# Chlorine in a silicon row: how the thermodynamic factor responds

**Question.** I model Cl along a Si(100) row as a one-dimensional lattice gas. Each site holds at most one atom, and each pair of occupied neighbour sites costs an energy $w$, positive for repulsion. My reference state has $T=$ 600 K, coverage $\theta=$ 0.55 and an assumed $w=$ 0.15 eV. Which way, and by how much, does the thermodynamic factor

$$\Gamma=\frac{\partial(\mu/kT)}{\partial\ln\theta}\bigg|_{T,w}$$

move under each of these changes?

- **A.** I heat the row to 900 K at fixed $\theta$ and $w$.
- **B.** I raise the repulsion to an assumed 0.20 eV at fixed $\theta$ and $T$.
- **C.** I raise the coverage to 0.70 at 600 K.
- **D.** I make the same coverage step at 900 K.

I define the jump diffusion coefficient $D_J$ by the flux $J=-(cD_J/kT)\,\partial\mu/\partial y$, with $c$ the number of atoms per length. Fick's law $J=-D_c\,\partial c/\partial y$ then gives $D_c=\Gamma D_J$. A response of $\Gamma$ is therefore a response of the ratio $D_c/D_J$.

## The result I need

Let $q=e^{-w/kT}$, and let $z$ be $e^{\mu/kT}$ times the partition function of one isolated adsorbed atom. At fixed $T$, $d\ln z=d(\mu/kT)$. For a ring of $M$ sites the grand partition function is the trace of the $M$-th power of

$$\begin{pmatrix}1&\sqrt z\\ \sqrt z&zq\end{pmatrix}.$$

As $M\to\infty$ the larger eigenvalue decides:

$$\lambda=\tfrac12(1+zq+S),\qquad S=\sqrt{(1-zq)^2+4z}.$$

The coverage is $\theta=\partial\ln\lambda/\partial\ln z=(\lambda-1)/S$, so

$$1-2\theta=\frac{1-zq}{S},\qquad \theta(1-\theta)=\frac{z}{S^2}.$$

One more derivative gives

$$\frac{\partial\theta}{\partial\ln z}=\frac{z(1+zq)}{S^3}.$$

I now set $\beta=\sqrt{1-4\theta(1-\theta)(1-q)}$. Inserting $\theta(1-\theta)$ gives $\beta=(1+zq)/S$, hence $\partial\theta/\partial\ln z=\theta(1-\theta)\beta$ and

$$\boxed{\Gamma=\frac{1}{(1-\theta)\sqrt{1-4\theta(1-\theta)\left(1-e^{-w/kT}\right)}}}$$

The premises are equilibrium, an infinite row, neighbour interactions of finite $w$, $T>0$ and $0<\theta<1$.

## Reasoning first

The number $N$ of atoms on the row has variance $\partial\langle N\rangle/\partial\ln z=M\theta(1-\theta)\beta$, so $\Gamma=\langle N\rangle/\mathrm{Var}\,N$. Repulsion makes $\beta<1$: it suppresses density fluctuations and raises $\Gamma$.

**A and B.** At fixed coverage, $\Gamma$ depends on $x=w/kT$ alone. Heating lowers $x$, so I expect $\Gamma$ to fall in A. Stronger repulsion raises $x$, so I expect it to rise in B. The slope also limits the size:

$$\frac{\partial\ln\Gamma}{\partial x}=\frac{2\theta(1-\theta)e^{-x}}{\beta^2}\le\frac12.$$

The bound holds because the fraction grows with $\theta(1-\theta)$ and equals $\frac12$ at half coverage. Thus $|\Delta\ln\Gamma|\le|\Delta x|/2$. In A the ratio of new to old $\Gamma$ cannot be below 0.617; in B it cannot exceed 1.62.

**C and D.** Two effects compete. Fewer empty sites raise $1/(1-\theta)$. Moving up from above half coverage raises $\beta$, which lowers $1/\beta$. With $a=1-e^{-w/kT}$ the balance is

$$\frac{\partial\ln\Gamma}{\partial\theta}=\frac{1-2a(1-\theta)(4\theta-1)}{(1-\theta)\beta^2}.$$

The product $(1-\theta)(4\theta-1)$ has its maximum, $9/16$, at $\theta=5/8$. A negative slope therefore requires $a>8/9$, that is

$$kT<\frac{w}{\ln 9}.$$

For the reference repulsion this threshold is 792 K, which lies between my two temperatures. Below it, $\Gamma$ falls with coverage between

$$\theta_\pm=\frac{5\pm\sqrt{9-8/a}}{8}.$$

At 600 K these limits are 0.534 and 0.716, and the whole step of C lies between them. I therefore expect $\Gamma$ to fall in C and to rise in D.

## Calculation

I put each state into the boxed formula.

| Change | $\Gamma$ before | $\Gamma$ after | After/before |
|---|---:|---:|---:|
| A: heating | 8.76 | 5.68 | 0.649 |
| B: stronger repulsion | 8.76 | 12.7 | 1.45 |
| C: more Cl, 600 K | 8.76 | 7.34 | 0.838 |
| D: more Cl, 900 K | 5.68 | 6.28 | 1.11 |

All four signs agree with the reasoning, and A and B respect their bounds.

In C and D the loss of empty sites competes with the rise of $\beta$ above half coverage, and the plot of $\Gamma$ against $\theta$ at fixed $w=$ 0.15 eV shows which effect wins. Between the vertical lines, which mark the step from $\theta=$ 0.55 to 0.70, the curve for 600 K falls and the one for 900 K rises. The curve at the threshold, 792 K, separates the two cases: it is level only at $\theta=5/8$ and falls nowhere.

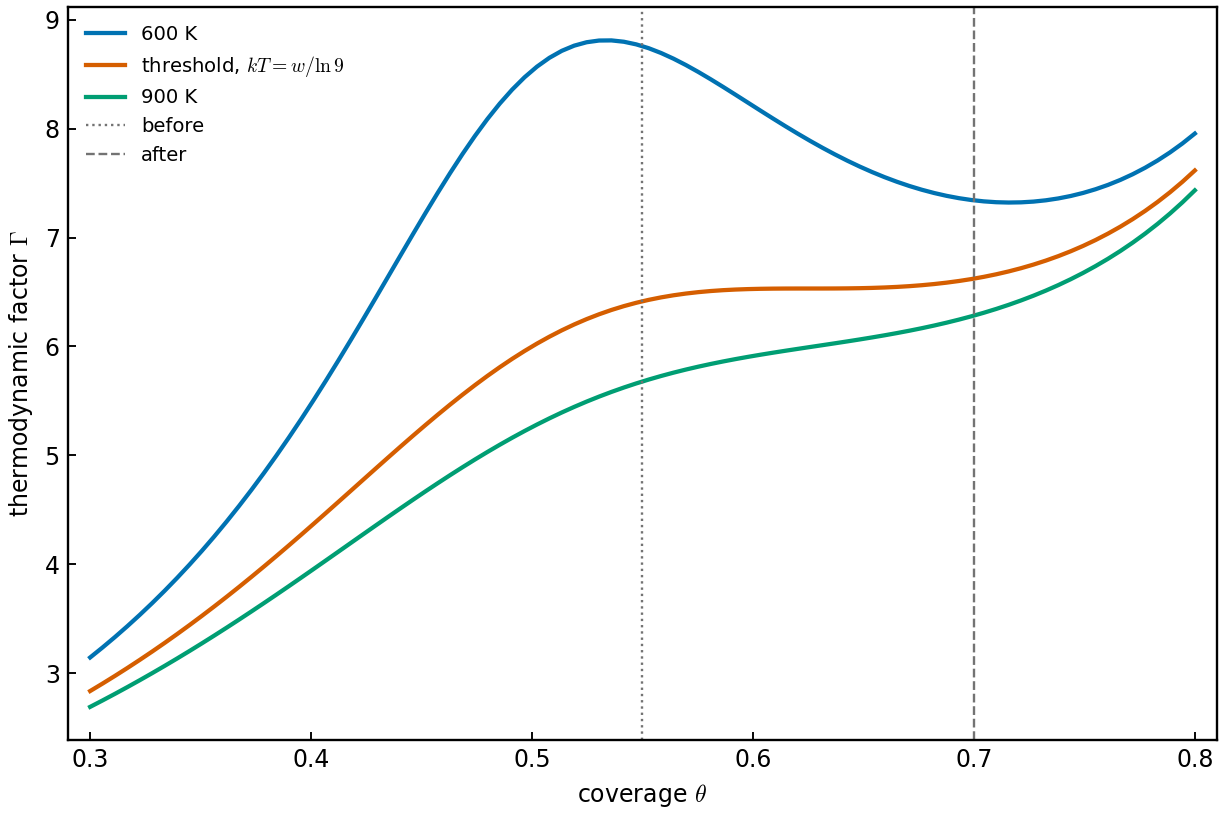

**Answer.** Heating lowers $\Gamma$ and stronger repulsion raises it. The same addition of Cl lowers $\Gamma$ at 600 K but raises it at 900 K, because at 600 K the whole step lies in the range where $\Gamma$ falls with coverage, while at 900 K, above $w/(k\ln 9)$, no such range exists. These sizes belong to the model with its assumed repulsion energies. At equal $D_J$ before and after a change, the last column is also the ratio of the two values of $D_c$.